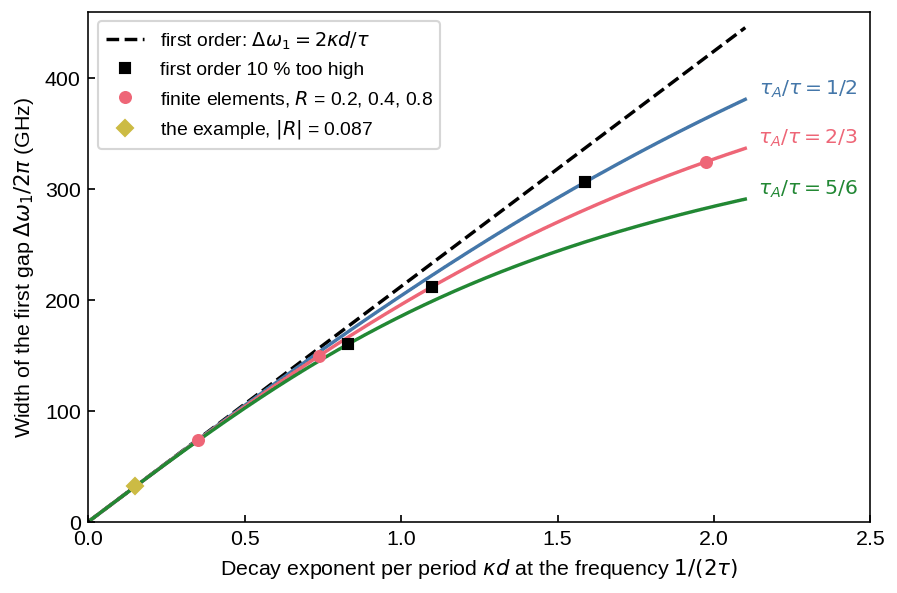

**Ilkka:** Three curves, three conversions. If I measure how fast sound dies out inside this layered stack, I can't get the width of its forbidden band without knowing how the layers share the travel time.

**Thandeka:** I see one conversion. You'd measure the decay by adding periods and watching the transmission fall, and the width by scanning the frequency. One measurement predicts the other.

**Ilkka:** With three colours on the plot?

**Thandeka:** Go to 0.5 on the horizontal axis and try to separate them.

**Ilkka:** I can't. They lie almost on the dashed line.

**Thandeka:** There the amplitude drops by $e^{-0.5}$ per period, so in a thick stack each added period cuts the transmitted energy by a factor $e$. Now read the width $\Delta f$ at that point and work out $0.5/(\pi\,\Delta f)$.

**Ilkka:** About 1.5 ps.

**Thandeka:** That's $\tau$, the time sound needs to cross one period, and it's the same for all three curves. When each period reflects weakly, its reflected amplitude sets both the decay and the width. The layer details enter both through that one number, so they drop out of the ratio.

**Ilkka:** Then my objection belongs further right. At 1.5 the colours are well apart.

**Thandeka:** Yes, and there the pair of measurements tells you more. Suppose you know $\tau$, and at 1.5 you find a width of 245 GHz. Which curve are you on?

**Ilkka:** I see. So I get $\tau_A/\tau$, layer A's share of the crossing time, without cutting the sample open.

**Thandeka:** Almost. Swapping the two shares gives the same curve, so you learn how unequal they are, but not which layer has the larger one.

**Ilkka:** And if the material also absorbs sound?

**Thandeka:** Then the transmission falls faster than reflection alone would make it. These curves are for an ideal lossless continuum with sharp interfaces, so use them only if sound outside the band fades far less per period than inside it.